# Polarity-dependent growth of an interfacial intermetallic layer

A compound layer between a metal pad and a solder grows when atoms of either metal cross it and react on the far side. The Gibbs energy of the reaction drives this transport with a force inversely proportional to the thickness of the layer. An electric current adds a force that is independent of the thickness and reverses with the current. We derive the growth law that follows from these two forces, solve it for both directions of the current, and evaluate it for a model of Ni₃Sn₄ between nickel and tin.

## Conventions and premises

A planar layer of the compound $\mathrm{A}_p\mathrm{B}_q$ separates a pad of metal A from a solder of metal B. For Ni₃Sn₄, A is Ni, B is Sn, $p=3$ and $q=4$. The $x$ axis is normal to the layer and points from the pad into the solder. The compound occupies $x_1(t)<x<x_2(t)$, and its thickness is $h=x_2-x_1$. Positions and fluxes are measured relative to the crystal lattice of the compound. If $\Omega$ is the volume of one formula unit, the number densities of the two species in the compound are $c_A=p/\Omega$ and $c_B=q/\Omega$.

A solder joint between two pads contains two such layers, each with its own $x$ axis. The **anode** is the pad at which the conventional current enters the solder, so that electrons cross its layer from the solder to the pad. The **cathode** is the pad at which electrons enter the solder. With $j>0$ the constant magnitude of the current density, the component along the local axis is

$$
j_x=s\,j,\qquad s=\begin{cases}+1 & \text{at the anode},\\ -1 & \text{at the cathode}.\end{cases} \tag{1}
$$

The derivation rests on six premises.

1. **Uniform temperature, no stress.** The temperature $T$ is uniform and constant. The interfaces create and absorb lattice sites freely, and the two metals move to accommodate the volume change of the reaction, so that no stress builds up.
2. **One compound of fixed composition.** The layer is a continuous single phase. Its deviation from stoichiometry is neglected in the densities and in the Gibbs energy per formula unit. No lattice sites are created or destroyed in its interior.
3. **Pure reservoirs.** The pad is pure A and the solder is pure B. Neither dissolves the other, and neither is used up. The two layers of a joint therefore exchange no A atoms through the solder and can be treated separately.
4. **Local equilibrium.** Chemical potentials are defined at every point of the layer. The chemical potential of A is continuous at the pad, and that of B is continuous at the solder.
5. **Linear transport.** Each species $i=A,B$ drifts with the mobility $D_i/k_BT$ under the total force acting on it, where $k_B$ is Boltzmann's constant. This relation defines the diffusivities $D_i$, which are constant across the layer. There are no cross terms between the two atomic fluxes.
6. **Electromigration force.** The electric field in the compound is $E_x=\rho j_x$, with constant resistivity $\rho$. It exerts the force $Z_i^*eE_x$ on an atom of species $i$, where $e>0$ is the elementary charge and $Z_i^*$ is a constant effective charge number.

We write $z_i=-Z_i^*$, so that a positive $z_i$ describes an electron wind, a force along the electron flow. By Eq. (1) and premise 6 the force along $x$ is

$$
F_i=-s\,z_i\,e\rho j . \tag{2}
$$

By premise 1 there is no thermal or mechanical driving force. The total force is the sum of $F_i$ and the negative gradient of the chemical potential $\mu_i$, and premise 5 gives the flux, in atoms per unit area and time:

$$
J_i=\frac{c_iD_i}{k_BT}\left(-\frac{\partial\mu_i}{\partial x}+F_i\right). \tag{3}
$$

## Chemical potentials and fluxes in the layer

Measure each chemical potential from its value in the pure metal. Let $g>0$ be the Gibbs energy released when one formula unit forms by the reaction $p\,\mathrm{A}+q\,\mathrm{B}\to\mathrm{A}_p\mathrm{B}_q$. The Gibbs energy of a phase is the sum of the chemical potentials of its atoms, so by premises 2 and 4 every point of the layer obeys

$$
p\mu_A+q\mu_B=-g . \tag{4}
$$

At $x_1$ the compound is in equilibrium with pure A, so $\mu_A=0$, and Eq. (4) then fixes $\mu_B$. At $x_2$ it is in equilibrium with pure B, so $\mu_B=0$, and Eq. (4) fixes $\mu_A$. The boundary values are

$$
\mu_A(x_1)=0,\quad \mu_A(x_2)=-\frac{g}{p},\qquad
\mu_B(x_1)=-\frac{g}{q},\quad \mu_B(x_2)=0 . \tag{5}
$$

Inside the layer each species obeys the continuity equation $\partial c_i/\partial t+\partial J_i/\partial x=0$. The densities are constant by premise 2, so each flux is independent of $x$. In Eq. (3) the prefactor and the force $F_i$ are also independent of $x$, and hence so is $\partial\mu_i/\partial x$. The chemical potentials are therefore the straight lines through the boundary values (5):

$$
\mu_A=-\frac{g}{p}\,\frac{x-x_1}{h},\qquad
\mu_B=-\frac{g}{q}\left(1-\frac{x-x_1}{h}\right). \tag{6}
$$

These profiles satisfy Eq. (4) at every $x$. Their gradients are $-g/(ph)$ for A and $+g/(qh)$ for B. Inserting them, together with Eq. (2) and the densities, into Eq. (3) gives

$$
J_A=\frac{D_A}{\Omega k_BT}\left(\frac{g}{h}-s\,p\,z_Ae\rho j\right),\qquad
J_B=-\frac{D_B}{\Omega k_BT}\left(\frac{g}{h}+s\,q\,z_Be\rho j\right). \tag{7}
$$

Without current, A flows toward the solder and B flows toward the pad. For positive $z_A$ and $z_B$ the wind pushes both species in the same direction, so it assists one of these opposed flows and hinders the other. At the anode it assists B and hinders A; at the cathode it assists A and hinders B.

## Motion of the interfaces and the growth law

Consider the interface with the solder, which moves with velocity $\dot x_2$. The flux of A relative to this interface, on the compound side, is $J_A-c_A\dot x_2$. By premise 3 the solder neither accepts nor supplies A, so this relative flux vanishes. In the same way the pad neither accepts nor supplies B, so $J_B-c_B\dot x_1$ vanishes at the other interface. Thus

$$
\dot x_2=\frac{\Omega J_A}{p},\qquad \dot x_1=\frac{\Omega J_B}{q}. \tag{8}
$$

The first relation says that every $p$ atoms of A arriving at the solder take up $q$ atoms of B there and add one formula unit to the layer. The second says the same of every $q$ atoms of B arriving at the pad; their flux is negative, so $x_1$ decreases and the layer thickens. If a flux has the opposite sign, the same relation describes decomposition of the compound at that interface.

Subtracting the two velocities and using Eq. (7),

$$
\frac{dh}{dt}=\Omega\left(\frac{J_A}{p}-\frac{J_B}{q}\right)
=\frac{1}{k_BT}\left[\left(\frac{D_A}{p}+\frac{D_B}{q}\right)\frac{g}{h}+s\,(z_BD_B-z_AD_A)\,e\rho j\right].
$$

This is the growth law

$$
\boxed{\;\frac{dh}{dt}=\frac{k}{h}+s\,v\;} \tag{9}
$$

with the parabolic constant and the drift velocity

$$
k=\left(\frac{D_A}{p}+\frac{D_B}{q}\right)\frac{g}{k_BT},\qquad
v=(z_BD_B-z_AD_A)\,\frac{e\rho j}{k_BT}. \tag{10}
$$

An energy balance confirms the stoichiometric factors in $k$. At zero current the Gibbs energy dissipated per unit area and time is the product of flux and force, summed over the species and integrated across the layer. With Eqs. (3) and (7) it is

$$
h\sum_i\frac{k_BT}{c_iD_i}J_i^2=\frac{g^2}{\Omega k_BT\,h}\left(\frac{D_A}{p}+\frac{D_B}{q}\right)=\frac{g}{\Omega}\,\frac{k}{h}.
$$

The right side is $g$ times the number of formula units formed per unit area and time, so the dissipation equals the Gibbs energy released by the reaction.

The two species add in $k$, which is positive, but for positive $z_A$ and $z_B$ they compete in $v$. The current speeds up growth at the anode and slows it at the cathode if

$$
z_BD_B>z_AD_A , \tag{11}
$$

that is, if the wind-driven drift of the solder species exceeds that of the pad species. We assume this inequality from here on, so that $v>0$. If it is reversed, Eq. (9) depends on the product $sv=(-s)|v|$, and the solutions below hold with $|v|$ in place of $v$ and with anode and cathode interchanged. If the two products are equal, the current has no effect on the thickness.

For $v=0$, Eq. (9) integrates to the parabolic law $h^2=h_0^2+2kt$, where $h_0$ is the thickness at $t=0$. For $v>0$, multiplying Eq. (9) by $2h$ and integrating gives

$$
h^2=h_0^2+2kt+2sv\int_0^t h(t')\,dt' . \tag{12}
$$

The integral is positive for $t>0$. Of three layers with the same initial thickness, the anode layer is therefore thicker, and the cathode layer thinner, than the layer that carries no current.

## Solution for both polarities

The constants $k$ and $v$ define a length and a time,

$$
h_*=\frac{k}{v},\qquad t_*=\frac{k}{v^2}=\frac{h_*^2}{k}. \tag{13}
$$

The magnitude of the drift term in Eq. (9), divided by the diffusion term, is $h/h_*$. Since $v$ is proportional to $j$ and $k$ is independent of it, $h_*\propto 1/j$ and $t_*\propto 1/j^2$ at fixed temperature. In the variables $y=h/h_*$ and $\tau=t/t_*$ the growth law contains no parameter except the polarity:

$$
\frac{dy}{d\tau}=\frac1y+s=\frac{1+sy}{y}. \tag{14}
$$

Where $1+sy\neq0$ the variables separate. Using $s^2=1$,

$$
d\tau=\frac{y\,dy}{1+sy}=\left(s-\frac{s}{1+sy}\right)dy .
$$

Integration from $y_0=h_0/h_*$ at $\tau=0$ gives

$$
\tau=s\,(y-y_0)-\ln\frac{1+sy}{1+sy_0}. \tag{15}
$$

The integrand is regular at $y=0$, so the limit $y_0\to0$ exists although the initial growth rate diverges. For layers that start from zero thickness, with the subscripts $+$ for the anode and $-$ for the cathode,

$$
\tau=y_+-\ln(1+y_+),\qquad \tau=-y_--\ln(1-y_-). \tag{16}
$$

To solve for the thickness, put $w=-(1+sy)$ and exponentiate Eq. (15). The result is

$$
w\,e^{w}=-(1+sy_0)\,e^{-1-sy_0-\tau},
$$

where $e$ with an exponent denotes the exponential function. This is the defining equation of the Lambert function $W$, whose real branches are $W_0\ge-1$ and $W_{-1}\le-1$. At the anode $w=-1-y$ lies below $-1$, and at the cathode $w=y-1$ lies above $-1$. This selects the branches:

$$
y_+=-1-W_{-1}\!\left(-(1+y_0)\,e^{-1-y_0-\tau}\right),\qquad
y_-=1+W_0\!\left(-(1-y_0)\,e^{-1+y_0-\tau}\right). \tag{17}
$$

### Early growth

Take $y_0=0$ and $y<1$. Expanding the logarithm in Eq. (15),

$$
\tau=\frac{y^2}{2}-s\frac{y^3}{3}+\frac{y^4}{4}-\cdots .
$$

Define $\eta=\sqrt{2\tau}$, which is the scaled thickness of a layer without current, and insert the series $y=\eta+a\eta^2+b\eta^3+\cdots$. The terms of order $\eta^2$ agree on the two sides. The terms of order $\eta^3$ require $a-s/3=0$. The terms of order $\eta^4$ require $a^2/2+b-sa+1/4=0$. Hence $a=s/3$ and $b=1/36$, and in the original variables

$$
h=\sqrt{2kt}+\frac23\,s\,v\,t+\frac{\sqrt2}{18}\,\frac{v^2t^{3/2}}{\sqrt k}+O(h_*\tau^2). \tag{18}
$$

Both layers start on the same parabola. The first correction is two thirds of the drift distance $vt$, because a layer thickened by drift has a smaller diffusion term, and a layer thinned by drift has a larger one. To see this, write $h=\sqrt{2kt}+\delta$ and linearize Eq. (9) in $\delta$. This gives $\dot\delta=-\delta/(2t)+sv$, whose solution with $\delta(0)=0$ is $\delta=2svt/3$.

The first and third terms of Eq. (18) are independent of the polarity and cancel in the difference of the two thicknesses:

$$
h_+-h_-=\frac43\,v\,t+O(h_*\tau^2). \tag{19}
$$

To leading order, the difference between the layers thus determines $v$, and their mean determines $k$.

### The anode: from parabolic to linear growth

For $s=+1$ the rate in Eq. (9) exceeds $v$ at every thickness, so the layer grows without bound. The two terms of the rate are equal at $h=h_*$. By Eq. (16), a layer that starts from zero reaches this thickness at

$$
t=(1-\ln2)\,t_* . \tag{20}
$$

The change of growth law is measured by the local exponent $n=d\ln h/d\ln t$, which is $1/2$ for parabolic growth and $1$ for linear growth. For $y_0=0$ we have $\tau=\int_0^y y'\,dy'/(1+sy')$. Equation (14) and the substitution $y'=\xi y$ then give, for either polarity,

$$
n=\frac{\tau\,(1+sy)}{y^2}=\int_0^1\frac{\xi\,(1+sy)}{1+s\xi y}\,d\xi . \tag{21}
$$

At $y=0$ the integrand is $\xi$, so $n=1/2$. The derivative of the integrand with respect to $y$ is $s\,\xi(1-\xi)/(1+s\xi y)^2$, which has the sign of $s$. The exponent therefore rises monotonically with thickness at the anode and falls monotonically at the cathode. At the anode the integrand tends to $1$ as $y\to\infty$, so $n\to1$.

At $h=h_*$ the anode exponent is $n=2(1-\ln2)$, or 0.614. Solving Eq. (21) for the thickness shows that $n$ reaches $3/4$ at $y$ = 4.12 and $9/10$ at $y$ = 23.3. The length $h_*$ thus marks a gradual crossover, which extends over more than a decade in thickness.

For the late stage, write the anode relation in Eq. (16) as $y=\tau+\ln(1+y)$. Since $\ln(1+y)/y\to0$, the ratio $(1+y)/\tau$ tends to $1$, and $\ln(1+y)-\ln\tau$ tends to zero. Therefore

$$
h_+=v\,t+h_*\ln\frac{t}{t_*}+\text{terms that vanish as }t\to\infty . \tag{22}
$$

The growth rate tends to $v$. The logarithm is the accumulated contribution of the diffusion term, which decays as $k/(vt)$.

### The cathode: a limiting thickness

For $s=-1$ the rate $k/h-v$ is positive for $h<h_*$, zero at $h=h_*$ and negative for $h>h_*$. A layer thinner than $h_*$ grows, and a thicker one shrinks. In both cases the time given by Eq. (15) diverges logarithmically as $y\to1$, so the layer approaches $h_*$ without crossing it:

$$
\lim_{t\to\infty}h_-=h_*=\frac kv\qquad\text{for every }h_0 . \tag{23}
$$

The manner of approach follows from Eq. (15) in the form $1-y=(1-y_0)\,e^{y_0-y-\tau}$. At late times $y\to1$ in the exponent, and

$$
h_*-h_-\simeq(h_*-h_0)\,\exp\!\left(\frac{h_0}{h_*}-1-\frac{t}{t_*}\right). \tag{24}
$$

The limiting thickness is thus stable, with relaxation time $t_*$. By Eq. (16), a layer that starts from zero reaches nine tenths of $h_*$ at $t=(\ln10-9/10)\,t_*$. Its exponent $n=\tau(1-y)/y^2$ falls from $1/2$ to zero, because $1-y$ decays exponentially in $\tau$.

Equations (10) and (13) express the limit as a critical product of current density and thickness:

$$
j\,h_*=\frac{g}{e\rho}\;\frac{D_A/p+D_B/q}{z_BD_B-z_AD_A}. \tag{25}
$$

A cathode layer shrinks when $jh$ exceeds this value. Multiplying both diffusivities by a common factor leaves $h_*$ unchanged and divides $t_*$ by that factor. If A is immobile, the diffusivity cancels altogether, and Eq. (25) becomes

$$
z_B\,e\rho j\,h_*=\frac gq\qquad(D_A=0). \tag{26}
$$

The work done by the wind on a B atom that crosses the layer then equals the difference of its chemical potential between the interfaces, and by Eq. (7) the flux $J_B$ vanishes.

If both species are mobile, a constant thickness requires $J_A/p=J_B/q$, and the fluxes need not vanish. Both interfaces then move through the lattice with a common velocity $u$. Inserting $h=h_*$ from Eq. (25) and $s=-1$ into Eqs. (7) and (8) gives

$$
u=\frac{D_A}{k_BT}\left(\frac{g}{p\,h_*}+z_Ae\rho j\right)
=\frac{e\rho j}{k_BT}\,\frac{D_AD_B\,(p\,z_A+q\,z_B)}{q\,D_A+p\,D_B}. \tag{27}
$$

For $u>0$ the compound decomposes at the pad, both species cross the layer in stoichiometric proportion, and the compound forms again at the solder. The rate at which A is taken from the pad is the flux relative to that interface, $J_A-c_A\dot x_1$, which by Eq. (8) equals $c_A\,dh/dt$. The same argument gives $c_B\,dh/dt$ for the rate at which B is taken from the solder. In the stationary state, therefore, neither metal is consumed.

The growth law (9) and its solutions hold under premises 1 to 6, at constant current density, for as long as the layer is continuous and both metals remain. The assignment of linear growth to the anode and of the limiting thickness to the cathode requires inequality (11) in addition.

## Numerical illustration: Ni₃Sn₄ between nickel and tin

Consider a model Ni/Sn/Ni joint held at 180 °C, so that $T$ = 453.15 K, and carrying a current density of 2 × 10⁵ A/cm². Both metals are taken to be solid, and both Ni₃Sn₄ layers start from zero thickness. The parameters in the following table are assumed, and the results are those of the model, not measured properties of Ni₃Sn₄.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Gibbs energy released per formula unit | $g$ | 1.8 eV |
| Diffusivity of Ni in the compound | $D_A$ | 5 × 10⁻¹⁹ m²/s |
| Diffusivity of Sn in the compound | $D_B$ | 5 × 10⁻¹⁸ m²/s |
| Wind charge number of Ni | $z_A$ | 10 |
| Wind charge number of Sn | $z_B$ | 50 |
| Resistivity of the compound | $\rho$ | 3 × 10⁻⁷ Ω m |

Inequality (11) requires $D_A/D_B$ to be smaller than $z_B/z_A$, which is 5.0. The assumed ratio of diffusivities is 0.10, so the anode is the side of enhanced growth.

The thermal energy is $k_BT$ = 39.0 meV, and the field in the compound is $\rho j$ = 600 V/m. The wind force on a Sn atom is 0.0300 eV/µm, and the chemical potential of Sn differs by $g/q$ = 0.450 eV between the interfaces. Equation (10) gives $k$ = 6.53 × 10⁻¹⁷ m²/s and $v$ = 3.76 × 10⁻¹² m/s. The scales (13) are then $h_*$ = 17.3 µm and $t_*$ = 4.61 × 10⁶ s.

The critical product (25) is 347 A/cm. With the nickel immobile, Eq. (26) would give the smaller limiting thickness of 15 µm; the motion of nickel raises $k$ and lowers $v$, and both changes increase $h_*$.

The next table lists the thickness $\sqrt{2kt}$ without current, the thicknesses from Eq. (16), and the exponents from Eq. (21).

| $t$ (s) | $\sqrt{2kt}$ (µm) | Anode $h_+$ (µm) | Cathode $h_-$ (µm) | Anode $n$ | Cathode $n$ |
|---|---|---|---|---|---|
| 10⁴ | 1.14 | 1.17 | 1.12 | 0.511 | 0.489 |
| 10⁵ | 3.61 | 3.87 | 3.37 | 0.534 | 0.464 |
| 10⁶ | 11.4 | 14.1 | 9.07 | 0.598 | 0.379 |
| 10⁷ | 36.1 | 64.6 | 16.6 | 0.740 | 0.104 |

At 10⁵ s the two layers differ by 0.5017 µm. The early-time formula (19) gives 0.5019 µm, which agrees to better than one part in a thousand. By Eq. (20) the anode layer passes $h_*$ at 1.41 × 10⁶ s, and the cathode layer reaches nine tenths of $h_*$ at 6.46 × 10⁶ s.

At 10⁷ s the anode layer is 3.89 times as thick as the cathode layer and is growing at 1.27 times its limiting rate $v$. The cathode layer is then 4.4 percent short of its limiting thickness of 17.3 µm. As it approaches that thickness, the velocity of both its interfaces through the lattice of the compound tends to the value of Eq. (27), $u$ = 5.20 × 10⁻¹³ m/s, and its consumption of nickel and tin tends to zero.

The plot below shows the two thicknesses from Eq. (16) against time on logarithmic axes, for the model joint at 180 °C and 2 × 10⁵ A/cm², together with the thickness $\sqrt{2kt}$ without current. The three curves start together with slope $1/2$ and separate gradually as $t$ approaches $t_*$ = 4.61 × 10⁶ s. Beyond this time the slope of the anode curve rises toward $1$, the value for linear growth, while the cathode curve levels off at $h_*$ = 17.3 µm.

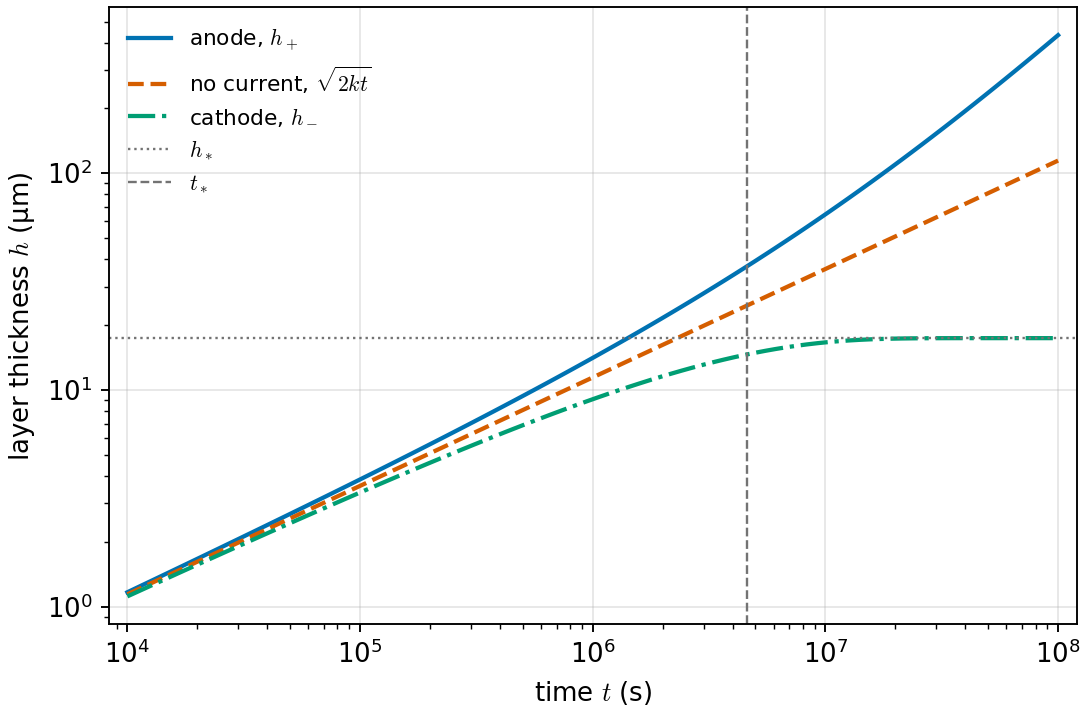

